ACCUMULATION LAYER IN A NONLINEAR DIELECTRIC: SIX LINKED PROBLEMS

Conventions. SI units are used and e > 0. The interface is the plane z = 0, and the dielectric fills z > 0. A positive sheet charge e·n_s sits at the interface, the other side is field-free, and n_s electrons per area lie in the dielectric. All fields point along +z when positive. The electrons form a degenerate gas at zero temperature with one isotropic parabolic band of density-of-states mass m and spin degeneracy 2. The undoped bulk lies at z → ∞. Thomas-Fermi theory is used: the density n(z) is fixed by the local Fermi energy μ(z), counted from the local band bottom.

PROBLEM 1. One integration without choosing a dielectric law

Let the dielectric obey some law E = E(D) with E(0) = 0. Show that the density at any depth follows from D at that depth alone.

Solution. Filling the Fermi sphere gives n = k_F³/(3π²), hence

μ = ħ²(3π²n)^(2/3)/(2m) = (5/2) p n^(2/3), with p = (ħ²/(5m)) (3π²)^(2/3).

Two equations hold at each depth:

Gauss: dD/dz = −e n
Equilibrium: dμ/dz = −e E(D)

The sign in the second line comes from the constant electrochemical potential. A field along +z pushes electrons towards the interface, so the band bottom rises with z and μ falls.

Divide the second line by the first: n dμ = E dD. The left side is a total differential, because n dμ = (5/3) p n^(2/3) dn = d(p n^(5/3)). Therefore

p n^(5/3) = W(D), with W(D) = ∫₀^D E(D′) dD′.   (1)

Why there is no constant: in the undoped bulk both n and D vanish.

What the left side means: p n^(5/3) = (2/5) n μ is the pressure of the degenerate gas. Equation (1) balances it against the field energy density W.

The boundary value is D(0) = e n_s, by Gauss's law across the sheet. From here on D₀ = e n_s.

PROBLEM 2. The cubic law and the exponent 12/7

In a strong field let the Landau relation be E = βP³, and let D be replaced by P. Find n(z) and the length d that n_s fixes.

Solution. With E = βD³, W = βD⁴/4. Equation (1) gives n ∝ D^(12/5), and Gauss's law becomes dD/dz ∝ −D^(12/5). Integration gives D^(−7/5) ∝ z + d, so

D = D₀ (1 + z/d)^(−5/7)
n = n₀ (1 + z/d)^(−12/7)   (2)

Where the constants come from: equation (1) at z = 0 reads p n₀^(5/3) = βD₀⁴/4, so

n₀ = [βe⁴n_s⁴/(4p)]^(3/5).

Differentiating D at z = 0 gives (5/7) D₀/d = e n₀. Hence

d = (5/7) n_s/n₀ = (5/7) [4p/(βe⁴)]^(3/5) n_s^(−7/5).   (3)

Why the power is −7/5: n₀ grows as n_s^(12/5), and d is proportional to n_s/n₀.

How the charge is spread: the fraction of electrons beyond depth z is D(z)/D₀. Half of them lie within z = (2^(7/5) − 1) d = 1.64 d.

PROBLEM 3. The linear law and the exponent 6

Repeat the calculation for E = D/ε, with ε = κε₀ and κ the static dielectric constant.

Solution. Now W = D²/(2ε), so n ∝ D^(6/5) and D^(−1/5) grows linearly with z. With a shift b,

n = B (z + b)^(−6), D = (eB/5)(z + b)^(−5).

Insert both into equation (1). The powers of z + b cancel and leave

B = (50 ε p/e²)³.   (4)

What B does not contain: n_s is absent. A change of n_s moves the shift b and leaves B as it is.

One rule for both exponents: if n ∝ D^r with constant r > 1, Gauss's law gives D ∝ (z + shift)^(−1/(r−1)), and therefore n ∝ (z + shift)^(−r/(r−1)). The cubic law has r = 12/5 and yields 12/7. The linear law has r = 6/5 and yields 6.

PROBLEM 4. Joining the two laws

Take E = D/ε + βD³. Show that the profile passes from the form (2) to the z^(−6) tail, and find the depth of the crossing.

Solution. The two terms are equal at D_c = 1/√(εβ). Measure D in this unit:

y = D/D_c, X = D₀/D_c.

Since 1/ε = βD_c², the energy density is W = (βD_c⁴/4)(y⁴ + 2y²). The local power that links n to D is then

r = d ln n/d ln D = (12/5)(y² + 1)/(y² + 2).

It falls from 12/5 at y ≫ 1 to 6/5 at y ≪ 1 and equals 8/5 at y = 1. As D decreases with depth, the cubic regime lies near the interface and the linear regime lies outside, provided X ≫ 1.

For the depth, write Gauss's law as dz = −dD/(e n) and insert equation (1):

z(y) = (7/5) ℓ ∫_y^X u^(−6/5) (u² + 2)^(−3/5) du, with ℓ = d X^(7/5).   (5)

Here d is still the length defined by equation (3).

Why ℓ is a useful length: d ∝ n_s^(−7/5) and X ∝ n_s, so ℓ does not depend on n_s. The crossing depth z_c = z(y = 1) depends on n_s through the upper limit of the integral, and it tends to a finite multiple of ℓ as X → ∞.

Why the tail keeps the coefficient B: as y → 0 the integral diverges at its lower end, where the integrand tends to 2^(−3/5) u^(−6/5). Hence z → 7ℓ·2^(−3/5) y^(−1/5). Together with n from equation (1) this gives

n z⁶ → (D_c/e)·5·(7ℓ)⁵/8 = (50 ε p/e²)³ = B.

Both β and n_s have dropped out.

PROBLEM 5. Why d is not the mean depth

Find the centroid z̄ = (1/n_s) ∫₀^∞ z n dz, and compare it with d.

Solution. Replace e n by −dD/dz and integrate by parts. The product zD vanishes at z = 0, and also at infinity, because D falls as z^(−5) there. So

z̄ = (1/D₀) ∫₀^∞ D dz.   (6)

The trap in the cubic law: inserting D from (2) and stopping at depth Z gives

(1/D₀) ∫₀^Z D dz = (7/2) d [(1 + Z/d)^(2/7) − 1],

which grows without bound as Z → ∞. The total charge converges under the cubic law and the first moment does not. The linear regime has to supply the cutoff, so κ enters z̄ although it is absent from d.

With the joined law, equations (5) and (6) give

z̄/d = (7/5) X^(2/5) ∫₀^X y^(−1/5) (y² + 2)^(−3/5) dy.   (7)

The integral converges at both ends when X → ∞. The substitution v = y² turns its limit into a beta function:

C = ∫₀^∞ y^(−1/5) (y² + 2)^(−3/5) dy = 2^(−6/5) B(2/5, 1/5) = 2.98.

Here B(2/5, 1/5) is the beta function, not the tail coefficient.

How much the finite upper limit removes: for y > X, the factor (y² + 2)^(−3/5) lies between (1 + 2/X²)^(−3/5) y^(−6/5) and y^(−6/5). The missing part of the integral therefore lies between (5/2) X^(−2/5) (1 + 2/X²)^(−3/5) and (5/2) X^(−2/5). Consequently

(7/5) C X^(2/5) − 7/2 < z̄/d < (7/5) C X^(2/5) − (7/2)(1 + 2/X²)^(−3/5).   (8)

What "far larger" requires: the ratio z̄/d grows without bound as X^(2/5), a slow power. The condition is thus a large X, which means an interface field deep in the cubic regime. In that limit z̄ ∝ n_s^(−1), whereas d ∝ n_s^(−7/5).

PROBLEM 6. GdTiO₃/SrTiO₃ at n_s = 3.3 × 10¹⁴ cm⁻²

Apply the chain to electrons on the SrTiO₃ side of this interface. Find d, the interface density, the crossing depth and the centroid.

Solution.

Inputs. The compiled room-temperature lattice constant of SrTiO₃ is a = 3.905 Å (Zhang 2017). With it, n_s a² = 0.503, or about half an electron per cell of the interface plane. The remaining inputs define a zero-temperature model and are assumed: m = 2 electron masses, κ = 20000, and a cubic coefficient

β = g/(ε₀P₀²), with P₀ = e/a² and g = 0.07.

The numbers below are results of this model.

May D replace P? The Landau relation in terms of P is E = P/(ε₀(κ − 1)) + βP³. Thus

ε₀E/P = 1/(κ − 1) + g (P/P₀)².

Since P < D ≤ D₀, this ratio is at most η = 1/(κ − 1) + g (n_s a²)² = 0.0178. The factor D³/P³ = (1 + ε₀E/P)³ is then at most 1.05. The joined law of Problem 4 replaces P³ by D³ and keeps the linear response D = κε₀E.

Step 1: the cubic core. Equation (3) gives

d = 0.531 nm.

The cubic-law density at the interface is n₀ = 4.44 × 10²¹ cm⁻³. The joined law multiplies it by (1 + 2/X²)^(3/5), with X from the next step, and gives n(0) = 4.45 × 10²¹ cm⁻³.

Step 2: the strength of the nonlinearity. In these variables

X = √(κg) n_s a² = 18.8.

At the interface the cubic part of the field exceeds the linear part by the factor X² = 355.

Step 3: the crossing. Equation (5) at y = 1 gives z_c = 23.3 nm. The fraction of electrons beyond it is 1/X, or 5.31 percent.

Step 4: the centroid. Equation (7) gives

z̄ = 5.31 nm, so z̄/d = 9.98.

The depth that holds half of the electrons, from equation (5) at y = X/2, is 0.864 nm. The median electron thus sits much closer to the interface than the mean depth suggests.

Who makes the mean so large? Integrating by parts from z_c outwards, the electrons beyond the crossing contribute

(1/D₀) [z_c D_c + ∫_{z_c}^∞ D dz]

to z̄. This is 58.1 percent of z̄. A few percent of the electrons therefore carry more than half of the first moment. The centroid itself lies inside the crossing depth, yet its value is governed by the tail.

Does the result survive another κ? Put the compiled room-temperature value κ = 310 (Hong 2013) into the same zero-temperature model. This tests the dependence on κ and is no prediction for room temperature. The length d stays as it was, because equation (3) has no κ. The other two results change: X = 2.34 and z̄/d = 2.47. At the same n_s and g, the smaller κ thus lowers z̄/d from 9.98 to 2.47.

Does it survive another density? Return to κ = 20000 and halve n_s. Then d grows by the factor 2^(7/5) = 2.64, while z̄ grows by 1.78. The second factor lies below the value 2 of the limiting law z̄ ∝ n_s^(−1), because the subtracted term in (8) still counts at this X.

The centroid falls more slowly than d as n_s rises, so the ratio z̄/d widens, while the median depth stays close to d. The plot shows these three lengths against n_s in the joined model, with κ = 20000, g = 0.07, m = 2 electron masses and a = 3.905 Å held fixed.

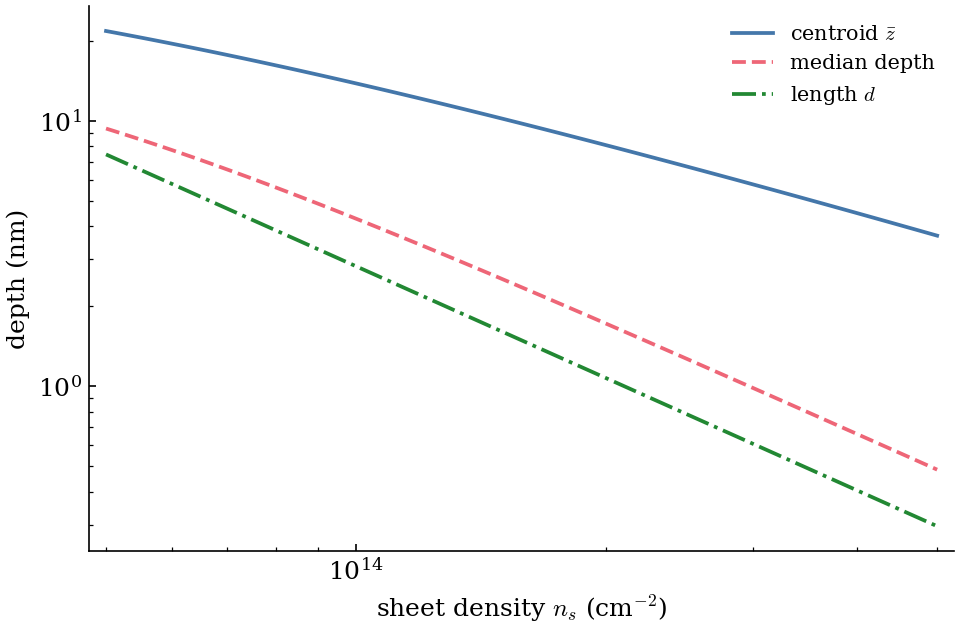

Result. For X ≫ 1 the core follows n ∝ (z + d)^(−12/7) with d ∝ n_s^(−7/5), and the density tends to B z^(−6) as z → ∞, where the dielectric responds linearly. In the model of the GdTiO₃/SrTiO₃ interface, d is 0.531 nm and the centroid is 5.31 nm.